\section*{Exit of a vacancy from the basin around a donor}

\subsection*{Basin, rates and the claim}

I treat a vacancy bound to a substitutional donor in a model doped semiconductor with the diamond lattice. The donor sits at the origin, and lengths are in quarters of the cube edge. The bonds of the donor's sublattice point along $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$; those of the other sublattice point the opposite way.

Shells 1, 2 and 3 lie at squared distances 3, 8 and 11 and hold 4, 12 and 12 sites. They form the basin. Adding the bonds to one site of each shell gives all the vacancy jumps:
\begin{itemize}
\item from $(1,1,1)$ in shell 1: three to shell 2, and one exchange with the donor;
\item from $(2,2,0)$ in shell 2: one to shell 1, two to shell 3, and one out to squared distance 19 (shell 5);
\item from $(3,1,-1)$ in shell 3: two to shell 2, one out to squared distance 16 (shell 4), and one out to 24 (shell 6).
\end{itemize}
The exchange reverses the vector from donor to vacancy and interchanges the roles of the sublattices, so the vacancy stays in shell 1.

My premise is that a jump rate depends on the shells of its two ends. All sites of a shell have the same jump counts, so the shell index alone is a Markov chain.

For a general finite basin, let $i,j$ label transient states and $\alpha$ exit states. The rate from $i$ to $j$ is $k_{ij}$, and $k_{ii}$ counts jumps that keep the label, such as the exchange. I define
\begin{equation}
e_i=\sum_\alpha k_{i\alpha},\qquad K_i=\sum_j k_{ij}+e_i,\qquad t_i=\frac{1}{K_i},\qquad P_{ij}=\frac{k_{ij}}{K_i},\qquad R_{i\alpha}=\frac{k_{i\alpha}}{K_i}.
\end{equation}
Rows are starting states. The clock stops at the first arrival in an exit state, at time $T$. Let $\tau_i$ be the mean of $T$ from state $i$, and $B_{i\alpha}$ the probability that the exit is $\alpha$. The claim is
\begin{equation}
\tau=(I-P)^{-1}t,\qquad B=(I-P)^{-1}R. \label{main}
\end{equation}
For the fast limit I write $k_{ij}=\kappa_{ij}/\varepsilon$ for $i\neq j$, with $\kappa_{ij}$ and the exit rates fixed and $\varepsilon\to0$. The internal jumps connect every transient state to every other, and at least one $e_i$ is positive. Let $\pi$ be the normalised stationary distribution of the internal jumps. The second claim is that $T$ becomes exponentially distributed, from any starting state, with rate
\begin{equation}
\Gamma=\sum_i\pi_i e_i. \label{gamma}
\end{equation}

\subsection*{Route A: condition on the first jump}

Every transient state has a path to an exit. The basin is finite, so there are a number $m$ and a probability $r>0$ such that the vacancy leaves within $m$ jumps with probability at least $r$, wherever it starts. The row sums of $P^m$ are then at most $1-r$, and the series
\begin{equation}
N=\sum_{l=0}^{\infty}P^l=(I-P)^{-1}
\end{equation}
converges. Its element $N_{ij}$ is the mean number of stays in $j$ from a start in $i$, with the starting stay and each relabelled stay counted. The mean number of jumps is therefore finite, and so is $\tau_i$.

The vacancy waits a mean time $t_i$, then either exits or starts afresh from $j$ with probability $P_{ij}$. Hence
\begin{equation}
\tau_i=t_i+\sum_jP_{ij}\tau_j,\qquad B_{i\alpha}=R_{i\alpha}+\sum_jP_{ij}B_{j\alpha}.
\end{equation}
Solving these linear equations gives \eqref{main}.

For the distribution of $T$ I apply the same step to $\varphi_i(s)=\langle e^{-sT}\rangle_i$ with $s\ge0$. The exponential wait contributes the factor $K_i/(K_i+s)$ and is independent of the destination:
\begin{equation}
\varphi_i=\frac{K_i}{K_i+s}\Big(\sum_jP_{ij}\varphi_j+\sum_\alpha R_{i\alpha}\Big).
\end{equation}
Multiplication by $K_i+s$ and use of the definition of $K_i$ give
\begin{equation}
\sum_{j\ne i}k_{ij}(\varphi_j-\varphi_i)=(e_i+s)\varphi_i-e_i. \label{phi}
\end{equation}
I multiply by $\pi_i$ and sum over $i$. On the left, the coefficient of $\varphi_j$ is the stationary inflow to $j$ minus the outflow from it, which vanishes. What remains is
\begin{equation}
\sum_i\pi_i(e_i+s)\varphi_i=\Gamma. \label{sumphi}
\end{equation}

Next I show that $\varphi_i$ loses its dependence on $i$. With $k_{ij}=\kappa_{ij}/\varepsilon$ and $0\le\varphi_i\le1$, equation \eqref{phi} reads
\begin{equation}
\sum_{j\ne i}\kappa_{ij}(\varphi_j-\varphi_i)=\varepsilon h_i,\qquad |h_i|\le e_i+s .
\end{equation}
At the state with the largest $\varphi$ no term on the left is positive. Each term is therefore of order $\varepsilon$, and every state reached from there in one internal jump has a $\varphi$ within order $\varepsilon$ of the maximum. At such a state the positive terms are at most of order $\varepsilon$, so its negative terms are too, and the argument repeats. Internal jumps reach all states in a finite number of steps, so all $\varphi_i$ agree to order $\varepsilon$. Equation \eqref{sumphi} then gives
\begin{equation}
\varphi_i(s)\to\frac{\Gamma}{\Gamma+s}.
\end{equation}
This is the Laplace transform of the density $\Gamma e^{-\Gamma T}$. By the continuity theorem for Laplace transforms, the distribution of $T$ tends to this exponential.

The exit probabilities obey
\begin{equation}
\sum_{j\ne i}k_{ij}(B_{j\alpha}-B_{i\alpha})=e_iB_{i\alpha}-k_{i\alpha}.
\end{equation}
They lie between 0 and 1, so the same argument makes them uniform over the basin, and the $\pi$-weighted sum fixes their value:
\begin{equation}
B_{i\alpha}\to\frac{1}{\Gamma}\sum_j\pi_jk_{j\alpha}. \label{blimit}
\end{equation}
For the means, multiplying the first-step equation by $K_i$ gives
\begin{equation}
\sum_{j\ne i}k_{ij}(\tau_j-\tau_i)=e_i\tau_i-1,\qquad \sum_i\pi_ie_i\tau_i=1. \label{sumtau}
\end{equation}
The second relation holds at any $\varepsilon$. It makes $1/\Gamma$ a weighted mean of the $\tau_i$ with weights $\pi_ie_i/\Gamma$, so $1/\Gamma$ lies between the smallest and the largest $\tau_i$. With $M=\max_i\tau_i$ this means $1/M\le\Gamma$. The ratios $\tau_i/M$ then obey an equation of the same form with a bounded $h_i$ and become uniform, and \eqref{sumtau} yields $\tau_i\to1/\Gamma$.

\subsection*{Route B: integrate the master equation and find its slowest mode}

Here I start from the occupation probabilities $p_j(t)$ of the transient states, written as a row vector. Gain and loss give
\begin{equation}
\frac{dp}{dt}=-pA,\qquad A_{ij}=K_i\delta_{ij}-k_{ij},\qquad p(t)=p(0)e^{-At}.
\end{equation}
A label-keeping rate $k_{ii}$ cancels from $A$. I assume detailed balance, $\pi_ik_{ij}=\pi_jk_{ji}$. With $\Pi=\mathrm{diag}(\pi_i)$, the matrix $H=\Pi^{1/2}A\Pi^{-1/2}$ is symmetric. For $x=\Pi^{1/2}y$,
\begin{equation}
x^{\mathsf T}Hx=\frac12\sum_{ij}\pi_ik_{ij}(y_i-y_j)^2+\sum_i\pi_ie_iy_i^2. \label{quad}
\end{equation}
The first sum vanishes when $y$ is constant over the connected basin, and the second then vanishes when that constant is zero. Thus $H$ is positive definite, $p(t)$ decays exponentially, and
\begin{equation}
\int_0^\infty e^{-At}\,dt=A^{-1}.
\end{equation}

The survival probability is $S(t)=\sum_jp_j(t)$, and the mean of $T$ is its time integral, $p(0)A^{-1}\mathbf 1$, where $\mathbf 1$ is the column of ones. The probability of exit $\alpha$ is the time integral of the flow $\sum_jp_jk_{j\alpha}$, which is $p(0)A^{-1}k_\alpha$ with $k_\alpha$ the column of the $k_{j\alpha}$. Let $D=\mathrm{diag}(K_i)$. Then $A=D(I-P)$, so
\begin{equation}
A^{-1}\mathbf 1=(I-P)^{-1}D^{-1}\mathbf 1=(I-P)^{-1}t,\qquad
A^{-1}k_\alpha=(I-P)^{-1}D^{-1}k_\alpha .
\end{equation}
The column $D^{-1}k_\alpha$ is column $\alpha$ of $R$. A start in one definite state picks out one row, and \eqref{main} follows again.

For the fast limit I split $H=H_0/\varepsilon+V$ with $V=\mathrm{diag}(e_i)$. By \eqref{quad} without exits, $H_0$ has no negative eigenvalue, and its zero eigenvalue has the single unit eigenvector $u_i=\sqrt{\pi_i}$. Let $g>0$ be its next eigenvalue. Let $\lambda$ be the lowest eigenvalue of $H$ and $v$ its unit eigenvector, with $v\cdot u\ge0$. The variational principle with trial vector $u$ gives
\begin{equation}
\lambda\le u^{\mathsf T}Hu=u^{\mathsf T}Vu=\Gamma.
\end{equation}
Let $w$ be the part of $v$ orthogonal to $u$. Since $V$ has no negative eigenvalue, $\lambda\ge g|w|^2/\varepsilon$, and therefore
\begin{equation}
|w|^2\le\frac{\varepsilon\Gamma}{g}.
\end{equation}
So $v\to u$. Also $\lambda\ge v^{\mathsf T}Vv\to\Gamma$, which with the upper bound gives $\lambda\to\Gamma$. By the min-max theorem the other eigenvalues of $H$ are at least $g/\varepsilon$.

With $a_i=p_i(0)/\sqrt{\pi_i}$ the survival probability is
\begin{equation}
S(t)=a^{\mathsf T}e^{-Ht}u=(a\cdot v)(v\cdot u)e^{-\lambda t}+\rho(t),\qquad |\rho(t)|\le|a|\,e^{-gt/\varepsilon}.
\end{equation}
Because $a\cdot u=\sum_ip_i(0)=1$, this tends to $e^{-\Gamma t}$ at every $t>0$. In the same way $H^{-1}\to uu^{\mathsf T}/\Gamma$, which means
\begin{equation}
(A^{-1})_{ij}\to\frac{\pi_j}{\Gamma}.
\end{equation}
Summing over $j$ gives $\tau_i\to1/\Gamma$, and multiplying by $k_{j\alpha}$ before summing gives \eqref{blimit}.

One bound comes with this route. The Cauchy--Schwarz inequality gives $1\le(u^{\mathsf T}Hu)(u^{\mathsf T}H^{-1}u)$, so a vacancy that starts from the distribution $\pi$ has
\begin{equation}
\sum_i\pi_i\tau_i\ge\frac1\Gamma. \label{bound}
\end{equation}

\subsection*{What each route assumes}

Both routes take a finite basin, rates constant in time, and jumps that depend on the present state alone. Both fast limits keep the exit rates fixed, scale all internal rates between different states by the same factor, and need a connected basin.

Route A needs no detailed balance. Equation \eqref{main} needs a path from each state to an exit. It uses the waiting times through their means, so it also holds for other waiting-time distributions with finite means $t_i$, provided that the destination is drawn with $P$ and $R$ and the process starts afresh on arrival. The exponential form of the waits enters at \eqref{phi}. The distribution $\pi$ enters as the stationary distribution of the internal jumps.

Route B, as written, needs exponential waits from the first line and detailed balance from the symmetrisation on. Under detailed balance $\pi$ is the equilibrium distribution restricted to the basin. In return the route gives the bounds $\lambda\le\Gamma$ and \eqref{bound}.

\subsection*{The three shells in closed form}

Let $w_{ij}$ be the rate of a single jump from shell $i$ to shell $j$. The shell rates are $a=3w_{12}$, $b=w_{21}$, $c=2w_{23}$, $d=2w_{32}$, $e_2=w_{25}$ and $e_3=w_{34}+w_{36}$; the exchange rate is $x$. The equations for the mean times are
\begin{equation}
a(\tau_1-\tau_2)=1,\qquad (b+c+e_2)\tau_2=1+b\tau_1+c\tau_3,\qquad (d+e_3)\tau_3=1+d\tau_2 .
\end{equation}
Eliminating $\tau_1$ and $\tau_3$ leaves
\begin{equation}
\tau_2=\frac1q\Big(1+\frac ba+\frac{c}{d+e_3}\Big),\qquad q=e_2+\frac{c\,e_3}{d+e_3}.
\end{equation}
The exchange rate has dropped out: exchanges lengthen the list of jumps but not the mean exit time. From shells 1 and 2 the probability of leaving to shell 5 is $e_2/q$. The mean number of exchanges before exit, from a start in shell 1, is
\begin{equation}
n_x=N_{11}P_{11}=\frac xa\Big(1+\frac bq\Big).
\end{equation}

For numbers I use $w_{ij}=\nu\exp[-(S_{ij}+b_i)/k_{\mathrm B}T]$, with binding energies $b_i$ and saddle energies $S_{ij}=S_{ji}$ measured from the energy of a distant vacancy. The exchange has the same form with saddle energy $S_x$. The temperature is 1100 K. All other inputs are assumed parameters of the model: $\nu=$ 10 ps$^{-1}$; $b_1,b_2,b_3=$ 0.6, 0.4, 0.3 eV; $S_{12},S_{23}=$ 0.02, 0.05 eV; $S_{25},S_{34},S_{36}=$ 0.45, 0.4, 0.42 eV; $S_x=$ 0.2 eV. Detailed balance holds with $\pi_i$ proportional to the number of sites times $\exp(b_i/k_{\mathrm B}T)$, since the jump counts satisfy $4\cdot3=12\cdot1$ and $12\cdot2=12\cdot2$.

This gives $\pi=$ (0.671, 0.244, 0.0850) and $\Gamma=$ 1.27 ns$^{-1}$, so $1/\Gamma=$ 0.790 ns. The mean exit times from shells 1, 2 and 3 are 0.825, 0.802 and 0.786 ns. The vacancy makes 1.21 exchanges on average when it starts in shell 1. Its exit probabilities are:

\begin{tabular}{lccc}
Exit shell & 4 & 5 & 6\\
\hline
From shell 1, by \eqref{main} & 0.414 & 0.250 & 0.336\\
Fast limit \eqref{blimit} & 0.417 & 0.246 & 0.337\\
\end{tabular}

To follow the limit I multiply all internal rates by a factor $f=1/\varepsilon$:

\begin{tabular}{lccc}
$f$ & $\Gamma\tau_1$ & $\Gamma\tau_3$ & $\lambda/\Gamma$\\
\hline
1 & 1.0442 & 0.9951 & 0.9679\\
10 & 1.0044 & 0.9995 & 0.9967\\
100 & 1.0004 & 1.0000 & 0.9997\\
\end{tabular}

At $f=1$ the ratio $\Gamma/g$ is 0.0102. The start in shell 1 takes longer than $1/\Gamma$ and the start in shell 3 takes less, as the weighted mean in \eqref{sumtau} permits, and both approach $1/\Gamma$ as $f$ grows.

The plot below shows the scaled mean exit times $\Gamma\tau_i$ and the slowest decay rate $\lambda/\Gamma$ against $f$, with the exit rates held at their values for 1100 K. Towards large $f$ all four curves merge at 1. When the internal jumps are slowed below $f=1$ the curves separate: $\tau_1$ rises furthest above $1/\Gamma$, while $\lambda$ falls well below $\Gamma$.

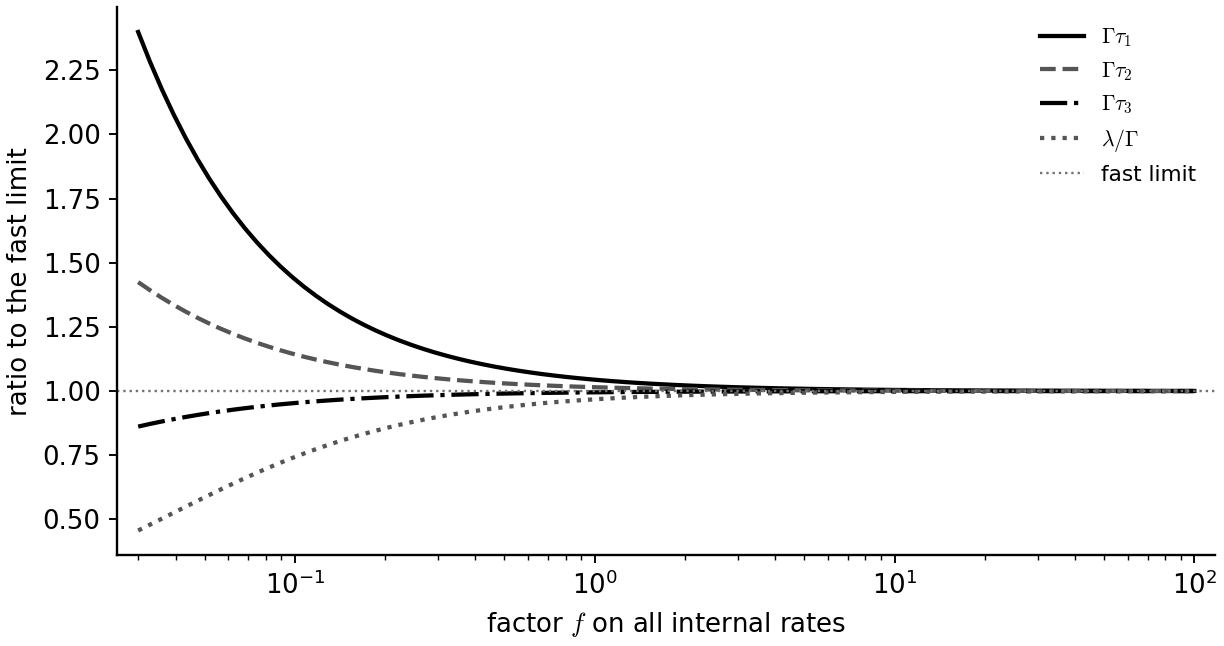

